## Problem

An interdigitated metal-semiconductor-metal photodetector has parallel metal fingers on thick Ge, with air above. Neighbouring fingers belong to opposite contacts.

**Geometry and material**

- Finger width: $w=$ 200 nm
- Gap between neighbouring fingers: $s=$ 800 nm
- Number of fingers: $N=$ 21
- Length over which neighbouring fingers overlap: $L=$ 10 µm
- Static dielectric constant of Ge at 300 K: $\varepsilon_r=$ 16.2 (compiled value, Ioffe Institute)

**Receiver**

- Assumed capacitance of wiring and amplifier input, in parallel with the detector: $C_p=$ 10 fF
- Required corner frequency of the input circuit: $f_c=$ 20 GHz

**Model.** The fingers are perfect conductors of zero thickness. The Ge fills the half-space $y<0$, is a linear dielectric and carries no charge. Air with dielectric constant 1 fills $y>0$. Each gap is treated as part of an infinite periodic array of long fingers. The contributions of finger tips, contact pads and the outer halves of the two end fingers are left out.

**Questions**

(a) Derive the capacitance $C'$ per gap and unit finger length.

(b) Evaluate $C'$.

(c) Find the detector capacitance $C$ and the largest load resistance that meets the required corner frequency.

(d) Repeat (b) and (c) for equal finger and gap widths at the same pitch $p=w+s$, with $N$ and $L$ unchanged.

**Convention.** The complete elliptic integral is taken at the modulus $k$:

$$K(k)=\int_0^{\pi/2}\frac{d\psi}{\sqrt{1-k^2\sin^2\psi}} .$$

A routine that expects the parameter $m$ must be given $m=k^2$.

## Solution

### (a) Derivation

**The cell.** Let the fingers have potentials $+V/2$ and $-V/2$ in turn. Put $x=0$ at the centre of a positive finger, so that the next finger, a negative one, is centred at $x=p$. The potential is even about each of these centre planes, hence $E_x=0$ on $x=0$ and on $x=p$. It is enough to find the field for $0<x<p$.

**The field in air.** With $z=x+iy$ and

$$\alpha=\frac{\pi w}{2p},$$

take for $y>0$

$$E_x-iE_y=\frac{A}{\sqrt{\sin^2(\pi z/p)-\sin^2\alpha}},\qquad A>0,$$

with the root positive in the gap. The radicand has no zero inside the half-strip $0<x<p$, $y>0$, so the expression is analytic there. Its real part and the negative of its imaginary part therefore form a field without divergence or curl. The boundary conditions hold as follows.

- In the gap, $w/2<x<p-w/2$, the radicand is positive. Hence $E_y=0$.
- On the fingers the radicand is negative. Hence $E_x=0$, and each finger is an equipotential. Continuing the root from the gap through the upper half-plane gives $E_y>0$ on the positive finger and $E_y<0$ on the negative one.
- On $x=0$ and $x=p$ the radicand is $-\sinh^2(\pi y/p)-\sin^2\alpha$, which is negative. Hence $E_x=0$.
- For $y\to\infty$ the field decays as $e^{-\pi y/p}$.

**The field in Ge.** Reflect the field in the surface:

$$E_x(x,-y)=E_x(x,y),\qquad E_y(x,-y)=-E_y(x,y).$$

Then $E_x$ is continuous across the gap. The normal displacement vanishes on both sides of the gap, so it is continuous too, whatever the value of $\varepsilon_r$. All conditions are met, and by the uniqueness theorem of electrostatics this is the field of the array.

**Voltage.** With $\theta=\pi x/p$, integration across the gap gives

$$V=\frac{Ap}{\pi}\int_{\alpha}^{\pi-\alpha}\frac{d\theta}{\sqrt{\sin^2\theta-\sin^2\alpha}} .$$

The integrand is symmetric about $\theta=\pi/2$. Set $\theta=\pi/2-\varphi$, then $\sin\varphi=\cos\alpha\,\sin\psi$:

$$V=\frac{2Ap}{\pi}\int_0^{\pi/2}\frac{d\psi}{\sqrt{1-\cos^2\alpha\,\sin^2\psi}}=\frac{2Ap}{\pi}K(\cos\alpha).$$

**Charge.** The half of the positive finger that faces this gap has charge on its air side and on its Ge side. Per unit length,

$$q=\varepsilon_0(1+\varepsilon_r)\frac{Ap}{\pi}\int_0^{\alpha}\frac{d\theta}{\sqrt{\sin^2\alpha-\sin^2\theta}} .$$

The substitution $\sin\theta=\sin\alpha\,\sin\psi$ turns the integral into $K(\sin\alpha)$. Therefore

$$C'=\frac{q}{V}=\varepsilon_0(1+\varepsilon_r)\,\frac{K(\sin\alpha)}{2K(\cos\alpha)} .$$

**Check by Gauss's law.** The field lines that leave this half-finger into the air must cross the plane $x=p/2$. With $\eta=\pi y/p$, the flux of $E_x$ through that plane is

$$\frac{Ap}{\pi}\int_0^\infty\frac{d\eta}{\sqrt{\cosh^2\eta-\sin^2\alpha}}=\frac{Ap}{\pi}K(\sin\alpha),$$

where $\sinh\eta=\cos\alpha\,\tan\psi$ was substituted. This equals the flux that leaves the finger.

**Form with a single ratio.** Define

$$k=\frac{1-\cos\alpha}{1+\cos\alpha}=\tan^2\frac{\alpha}{2},\qquad k'=\sqrt{1-k^2}.$$

Then $\sin\alpha=2\sqrt{k}/(1+k)$ and $\cos\alpha=(1-k)/(1+k)$. Landen's transformation, valid for $0\le k<1$, reads

$$K\!\left(\frac{2\sqrt{k}}{1+k}\right)=(1+k)K(k),$$

which gives $K(\sin\alpha)=(1+k)K(k)$. Now apply the same transformation with $\cos\alpha$ in place of $k$. Since

$$1+\cos\alpha=\frac{2}{1+k},\qquad \frac{2\sqrt{\cos\alpha}}{1+\cos\alpha}=\sqrt{1-k^2}=k',$$

it gives $K(\cos\alpha)=\tfrac12(1+k)K(k')$. The factors $1+k$ cancel in the ratio, and

$$\boxed{C'=\varepsilon_0(1+\varepsilon_r)\frac{K(k)}{K(k')},\qquad k=\tan^2\!\left[\frac{\pi w}{4(w+s)}\right]}$$

### (b) Capacitance per gap and unit length

The pitch is $p=$ 200 nm + 800 nm = 1 µm. The dimensionless quantities are

- $\alpha/2=\pi w/(4p)=$ 0.1571 rad
- $k=\tan^2(\alpha/2)=$ 0.02509
- $k'=\sqrt{1-k^2}=$ 0.999685
- $K(k)=$ 1.5710
- $K(k')=$ 5.0724
- $K(k)/K(k')=$ 0.3097

With $\varepsilon_0=$ 8.854 pF/m,

$C'=$ (8.854 pF/m) × (1 + 16.2) × 0.3097 = **47.2 pF/m**.

### (c) Detector capacitance and load

There are $N-1=$ 20 gaps. Each adds a charge $qL$ to the positive contact at the same voltage $V$, so the gaps act in parallel:

$$C=(N-1)\,L\,C'.$$

One gap contributes (47.2 pF/m) × (10 µm) = 0.472 fF. All gaps together give

$C=$ 20 × 0.472 fF = **9.43 fF**.

Represent the photocurrent by an ideal source of amplitude $I$ that drives the load $R$ in parallel with $C+C_p$. At angular frequency $\omega$ the voltage amplitude obeys

$$|U|^2=\frac{I^2R^2}{1+\omega^2R^2(C+C_p)^2}.$$

The corner frequency is defined by the fall of $|U|^2$ to half its low-frequency value, so $2\pi f_cR(C+C_p)=1$. A larger $R$ lowers $f_c$. The largest permitted load is therefore

$$R_{\max}=\frac{1}{2\pi f_c(C+C_p)}.$$

The total capacitance is 9.43 fF + 10 fF = 19.4 fF. At 20 GHz this gives

$R_{\max}=$ **409 Ω**.

This load is a result of the model with the assumed $C_p$. The condition concerns the charging of the input circuit; carrier transit is not part of it.

### (d) Equal finger and gap widths

For $w=s=p/2$ one has $\alpha=\pi/4$, so $\sin\alpha=\cos\alpha$. The first form of $C'$ in part (a) then gives, without any elliptic integral to evaluate,

$$C'_{\rm eq}=\tfrac12\,\varepsilon_0(1+\varepsilon_r).$$

The same steps as in part (c) complete the comparison:

| Quantity | Original fingers | Equal widths |
|---|---:|---:|
| $w$ (nm) | 200 | 500 |
| $s$ (nm) | 800 | 500 |
| $C'$ (pF/m) | 47.2 | 76.1 |
| $C$ (fF) | 9.43 | 15.2 |
| $R_{\max}$ (Ω) | 409 | 315 |

The ratio of the detector capacitances is $C/C_{\rm eq}=$ 0.619. At this fixed pitch the narrower fingers have the smaller capacitance and permit the larger load. The load changes by the factor 1.30, which is closer to 1 than the inverse capacitance ratio 1.61, because the same $C_p$ is added in both designs.

The capacitance $C'$ rises with the finger's share of the pitch, most steeply where the gap becomes narrow. The curve shows the result of part (a) against $w/p$ at fixed $\varepsilon_r=$ 16.2, and the vertical lines mark the two designs in the table.

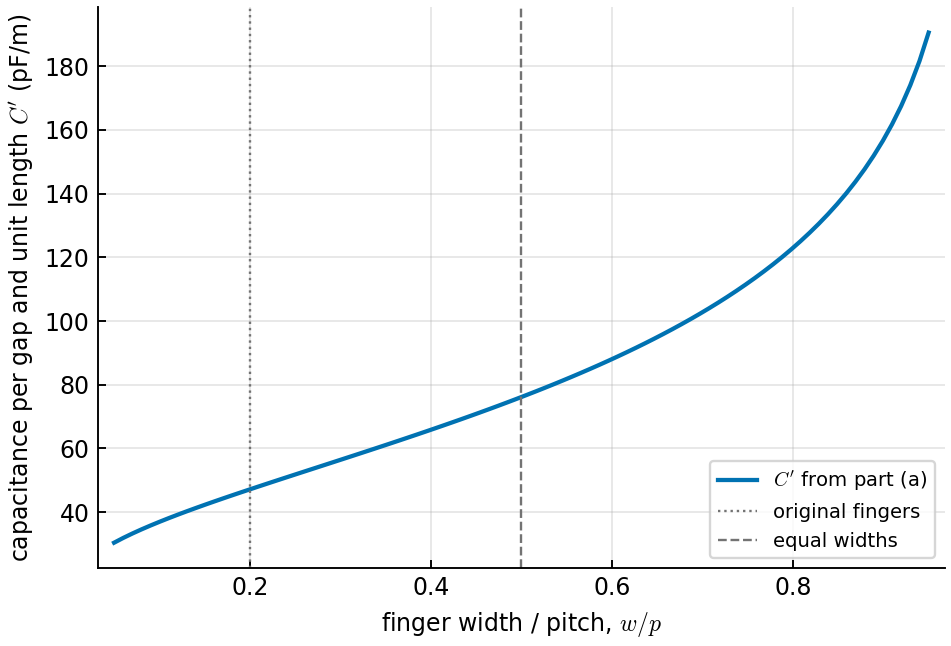

